# Semiclassical limit of the Levy–Lieb and Lieb functionals

## Premises and conventions

I use atomic units: lengths in bohr, energies in hartree. The density $n\ge 0$ on $\mathbb R^3$ satisfies $\int n=N\ge 2$ and $\sqrt n\in H^1$. With $\hat T=-\tfrac12\sum_i\nabla_i^2$ and $\hat V=\sum_{i<j}|x_i-x_j|^{-1}$, I define for $\lambda>0$

- $F^{\rm L}_\lambda[n]$, the Lieb functional: the infimum of $\mathrm{Tr}\,\Gamma(\hat T+\lambda\hat V)$ over fermionic mixed states $\Gamma$ with density $n$ and prescribed, allowed total spin $(S,M)$;
- $F^{\rm LL}_\lambda[n]$, the Levy–Lieb functional: the same infimum over pure states;
- $V_{\rm SCE}[n]$: the infimum of $\int \sum_{i<j}|y_i-y_j|^{-1}\,dP(y)$ over symmetric probability measures $P$ on $\mathbb R^{3N}$ (plans) whose one-particle marginals are all $n/N$.

**Claim.** There are constants $C_1,C_2$, depending on $n$ and $N$ but not on $\lambda$, with
$$0\le \frac{F^{\rm L}_\lambda[n]}{\lambda}-V_{\rm SCE}[n]\le \frac{C_1}{\sqrt\lambda}+\frac{C_2}{\lambda}$$
for every allowed $(S,M)$. For two electrons in a singlet, $F^{\rm LL}_\lambda$ obeys the same bounds. Both quotients therefore tend to $V_{\rm SCE}[n]$ as $\lambda\to\infty$.

**Lower bound.** The spin-summed position distribution of any admissible state is a plan with marginals $n/N$. Its interaction energy is at least $V_{\rm SCE}$, and $\hat T\ge0$. Dividing by $\lambda$ gives the left inequality.

## Step 1: an optimal plan keeps particles apart

By Sobolev's inequality $n\in L^1\cap L^3$, so the product plan has finite cost by the Hardy–Littlewood–Sobolev inequality. Plans with fixed marginals form a weakly compact set and the cost is lower semicontinuous, so an optimal $P$ exists.

Take two configurations $y,y'$ drawn independently from $P$ and exchange $y_1$ with $y_1'$. I claim that almost surely
$$\sum_{j\ge2}\left(\frac1{|y_1-y_j|}+\frac1{|y'_1-y'_j|}\right)\le\sum_{j\ge2}\left(\frac1{|y'_1-y_j|}+\frac1{|y_1-y'_j|}\right).$$
Suppose this fails on a set $A$ of positive $P\otimes P$ measure. Let $\nu_1,\nu_2\le P$ be the two configuration marginals of $P\otimes P$ restricted to $A$, and $\tilde\nu_1,\tilde\nu_2$ those after the exchange. Then $P+\tfrac12(\tilde\nu_1+\tilde\nu_2-\nu_1-\nu_2)$ is nonnegative, has the same one-particle marginals and costs less. Symmetrising it changes neither property, which contradicts optimality.

Since $n$ is integrable, I can choose $r>0$ such that every ball of radius $r$ has $n/N$-mass below $1/(2(N-1))$. For given $y$, the event that $y_1'$ lies within $r$ of some $y_j$, or some $y_j'$ within $r$ of $y_1$ ($j\ge2$), has probability below 1. So there is a $y'$ outside this event that also satisfies the exchange inequality. Its right side is at most $2(N-1)/r$. By symmetry, $P$-almost surely,
$$|y_i-y_j|\ge\alpha,\qquad \alpha=\frac{r}{2(N-1)}>0 .$$
Any larger valid lower bound $\alpha$ for a chosen optimal plan may be used below.

## Step 2: smear, then restore the density

I take
$$g(u)=\frac{\sin(\pi|u|)}{\sqrt{2\pi}\,|u|}\ \ (|u|<1),\qquad g=0\ \ (|u|\ge1).$$
Radial integration gives
$$\int g^2=1,\qquad \int|\nabla g|^2=\pi^2,\qquad M_2:=\int|u|^2g^2=\frac13-\frac1{2\pi^2}.$$
Let $g_\varepsilon(u)=\varepsilon^{-3/2}g(u/\varepsilon)$, $\eta_\varepsilon=g_\varepsilon^2$ and $0<\varepsilon\le\alpha/8$.

Starting from $y\sim P$, I draw each $z_i$ independently with density $\eta_\varepsilon(z_i-y_i)$. Call the law of $z$ $Q$; its marginals are $(n*\eta_\varepsilon)/N$. Then I draw each $x_i$ independently with density $f_{z_i}(x_i)^2$, where
$$f_z(x)=\frac{\sqrt{n(x)}\,g_\varepsilon(x-z)}{\sqrt{(n*\eta_\varepsilon)(z)}} .$$
This is normalised. Call the law of $x$ $P_\varepsilon$. Its marginal is
$$\int \frac{(n*\eta_\varepsilon)(z)}N f_z(x)^2\,dz=\frac{n(x)}N\int\eta_\varepsilon(x-z)\,dz=\frac{n(x)}N,$$
so the second draw restores the density exactly.

## Step 3: quantum states with this distribution

**Mixed states, any spin.** The centres satisfy $|z_i-z_j|\ge\alpha-2\varepsilon>2\varepsilon$, so the functions $f_{z_i}$ have disjoint supports. Let $\Phi_z(x)=\prod_i f_{z_i}(x_i)$ and let $\chi$ be a normalised $N$-spin function with the prescribed $(S,M)$. I set
$$\Psi_z=\frac1{\sqrt{N!}}\sum_\pi \mathrm{sgn}(\pi)\,\pi(\Phi_z\otimes\chi),\qquad \Gamma_\varepsilon=\int|\Psi_z\rangle\langle\Psi_z|\,dQ(z).$$
The permuted terms live on disjoint regions of $\mathbb R^{3N}$. Hence $\Psi_z$ is normalised, cross terms vanish in both $\hat T$ and $\hat V$, and the position distribution is the symmetrised $\Phi_z^2$. Permutations commute with total spin, so $(S,M)$ is kept. The state $\Gamma_\varepsilon$ has distribution $P_\varepsilon$ and density $n$.

Its kinetic energy follows from the marginals of $Q$:
$$\mathrm{Tr}\,\Gamma_\varepsilon\hat T=\frac12\iint\left|\nabla_x\big(\sqrt{n(x)}\,g_\varepsilon(x-z)\big)\right|^2dx\,dz .$$
Expanding the square, the cross term contains $\int g_\varepsilon\nabla g_\varepsilon=\tfrac12\int\nabla\eta_\varepsilon=0$. The other two terms give
$$\mathrm{Tr}\,\Gamma_\varepsilon\hat T=T_W+\frac{B}{\varepsilon^2},\qquad T_W=\frac12\int|\nabla\sqrt n|^2,\qquad B=\frac{N\pi^2}{2}.$$

**Pure two-electron singlet.** For $N=2$ I use $\sqrt{P_\varepsilon}$, which is symmetric, times the singlet spin function. Since $P_\varepsilon=\int\Phi_z^2\,dQ$, the Cauchy–Schwarz inequality yields
$$|\nabla\sqrt{P_\varepsilon}|^2=\frac{\left|\int\Phi_z\nabla\Phi_z\,dQ\right|^2}{P_\varepsilon}\le\int|\nabla\Phi_z|^2\,dQ$$
where $P_\varepsilon>0$; elsewhere the gradient vanishes almost everywhere. The kinetic energy is thus at most $T_W+B/\varepsilon^2$, and the interaction energy is again that of $P_\varepsilon$.

## Step 4: the interaction rises by at most order $\varepsilon^2$

Write $v(u)=1/|u|$, $y_{ij}=y_i-y_j$ and $w_{ij}=(x_i-x_j)-y_{ij}$. Each particle moves by at most $2\varepsilon$, so $|w_{ij}|\le4\varepsilon\le\alpha/2$. The segment from $y_{ij}$ to $y_{ij}+w_{ij}$ stays at distance at least $\alpha/2$ from the origin. There the Hessian of $v$ has norm at most $2/(\alpha/2)^3=16/\alpha^3$, and Taylor's theorem gives
$$v(y_{ij}+w_{ij})-v(y_{ij})\le\nabla v(y_{ij})\cdot w_{ij}+\frac{8}{\alpha^3}|w_{ij}|^2 .$$

**Linear term.** Given $y$, the step $z_i-y_i$ has mean zero. Given $z_i$, the step $x_i-z_i$ has mean
$$b(z_i),\qquad b(z)=\frac{1}{(n*\eta_\varepsilon)(z)}\int(x-z)\,n(x)\,\eta_\varepsilon(x-z)\,dx .$$
Let $\kappa_\varepsilon(u)=\int_{|u|}^\infty s\,\eta_\varepsilon(s)\,ds$, with $\eta_\varepsilon$ read as a function of radius. Then $u\,\eta_\varepsilon(u)=-\nabla\kappa_\varepsilon(u)$, and integration by parts turns the integral into $\int\kappa_\varepsilon(x-z)\nabla n(x)\,dx$. Exchanging the radial integrals gives $\int\kappa_\varepsilon=M_2\varepsilon^2/3$. Therefore
$$\mathbb E|b(z_i)|=\frac1N\int(n*\eta_\varepsilon)|b|\,dz\le\frac{M_2\varepsilon^2}{3N}\int|\nabla n| .$$
The last integral is finite because $\nabla n=2\sqrt n\,\nabla\sqrt n$ is a product of two $L^2$ functions. With $|\nabla v(y_{ij})|\le\alpha^{-2}$ and each particle in $N-1$ pairs, the linear terms sum to at most $(N-1)M_2\varepsilon^2\int|\nabla n|/(3\alpha^2)$.

**Quadratic term.** The joint density of $(x_i,z_i)$ is $n(x)\eta_\varepsilon(x-z)/N$. So $\mathbb E|x_i-z_i|^2=\mathbb E|z_i-y_i|^2=M_2\varepsilon^2$, whence $\mathbb E|x_i-y_i|^2\le4M_2\varepsilon^2$ and $\mathbb E|w_{ij}|^2\le16M_2\varepsilon^2$. Summing over $N(N-1)/2$ pairs,
$$\langle\hat V\rangle_{P_\varepsilon}\le V_{\rm SCE}+A\varepsilon^2,\qquad A=(N-1)M_2\left[\frac{\int|\nabla n|}{3\alpha^2}+\frac{64N}{\alpha^3}\right].$$

## Step 5: choose the width

For $0<\varepsilon\le\alpha/8$ I now have
$$\frac{F_\lambda[n]}\lambda-V_{\rm SCE}[n]\le A\varepsilon^2+\frac{B}{\lambda\varepsilon^2}+\frac{T_W}{\lambda},$$
where $F_\lambda$ is $F^{\rm L}_\lambda$, or $F^{\rm LL}_\lambda$ for the two-electron singlet. The first two terms are smallest at $\varepsilon_\lambda^2=\sqrt{B/(A\lambda)}$, where they sum to $2\sqrt{AB/\lambda}$.

If $\varepsilon_\lambda>\alpha/8$, I take $\varepsilon=\alpha/8$ instead. Then $A\varepsilon^2<B/(\lambda\varepsilon^2)$, and the two terms sum to less than $128B/(\alpha^2\lambda)$. Both cases are covered by
$$C_1=2\sqrt{AB},\qquad C_2=T_W+\frac{128B}{\alpha^2},$$
which proves the claim for all $\lambda>0$.

## Numerical illustration: the hydrogenic $1s^2$ singlet density

I take $n(r)=(2Z^3/\pi)e^{-2Zr}$ with $N=2$. In the scaled radius $X=2Z|x|$ one electron has density $p(s)=\tfrac12s^2e^{-s}$ and distribution function $F(s)=1-e^{-s}(1+s+s^2/2)$.

**The optimal plan.** For scaled radii $X,Y$ of the two electrons, $1/|x-y|\ge2Z/(X+Y)$, with equality for opposite directions. Moreover
$$\frac1{X+Y}=\int_X^\infty\!\!\int_Y^\infty\frac{2\,dt\,ds}{(s+t)^3},$$
so its mean is $\iint 2(s+t)^{-3}\,\mathrm{Prob}(X\le s,Y\le t)\,ds\,dt$. This probability is at least $\max(F(s)+F(t)-1,0)$, and the pairing $Y=a(X)$ with $F(X)+F(a(X))=1$ attains that value for all $s,t$. Opposite directions with this pairing are therefore optimal. Let $m$ be the median of $p$. The pairing swaps the two halves of the distribution, hence
$$V_{\rm SCE}=4Z\int_0^m\frac{p(s)}{s+a(s)}\,ds .$$

**The smallest distance.** Let $D(u)=1-F(m+u)-F(m-u)$ for $0\le u\le m$. Then $D'(u)=p(m-u)-p(m+u)$ has the sign of $\ell(u)=2u+2\ln\frac{m-u}{m+u}$. This $\ell$ is concave with $\ell(0)=0$ and $\ell'(0)=2-4/m>0$, since $m=$ 2.674 exceeds 2. So $D$ first rises and then falls; with $D(0)=0$ and $D(m)=1-F(2m)>0$ it is nonnegative. Thus $a(m+u)\ge m-u$, which also holds trivially for $u>m$. The smallest value of $X+a(X)$ is $2m$, and $\alpha=m/Z$.

**Values.** Direct integration gives $\int|\nabla n|=4Z$ and $T_W=Z^2$, while $B=\pi^2$. I set $Z=$ 1. Then $\alpha=$ 2.67 bohr and $A=$ 1.94 hartree/bohr². A five-point Gauss–Legendre rule on $[0,m]$, with $a(s)$ found by root search at each node, gives

$V_{\rm SCE}=$ 0.339 hartree.

This lies between $Z/3$, which Jensen's inequality gives from $\mathbb E(X+Y)=6$, and $1/\alpha=Z/m$.

At both couplings below $\varepsilon_\lambda<\alpha/8$, so the upper bound is $V_{\rm SCE}+2\sqrt{AB/\lambda}+T_W/\lambda$:

| $\lambda$ | $\varepsilon_\lambda$ (bohr) | lower bound on $F_\lambda/\lambda$ (hartree) | upper bound on $F_\lambda/\lambda$ (hartree) |
|---|---|---|---|
| 10⁴ | 0.150 | 0.339 | 0.427 |
| 10⁶ | 0.0475 | 0.339 | 0.348 |

The interval containing $F_\lambda/\lambda$ narrows from 0.0877 hartree to 0.00876 hartree, for the pure and the mixed singlet functional alike.

Step 5, with the width set to $\varepsilon_\lambda$, gives the upper bound on $F_\lambda/\lambda$ plotted here against $\lambda$ for the $1s^2$ singlet density with $Z=$ 1, together with the constant lower bound $V_{\rm SCE}$. The upper curve falls towards the lower one as $\lambda$ grows, leaving $F_\lambda/\lambda$ an ever narrower interval above $V_{\rm SCE}$.

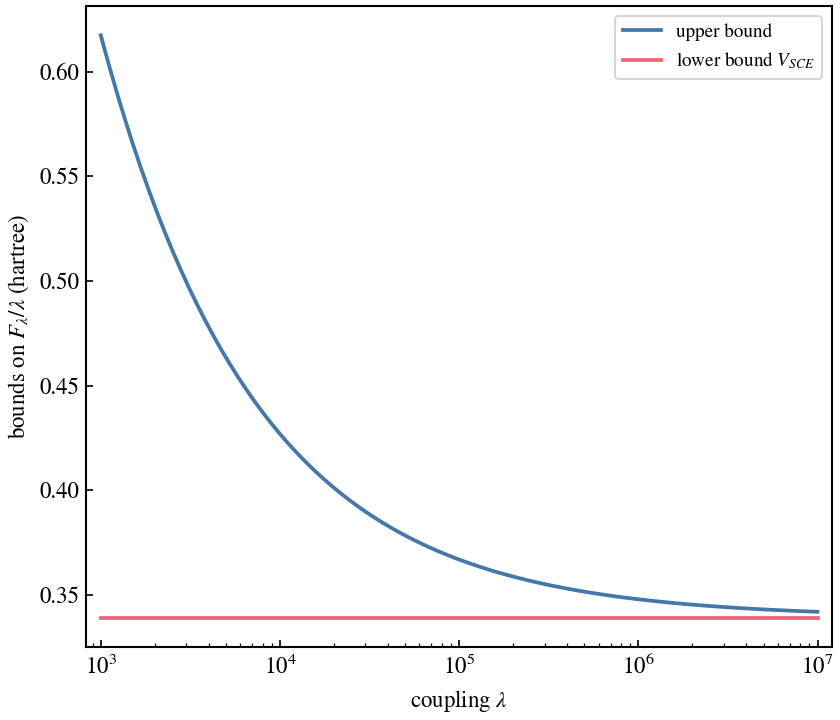

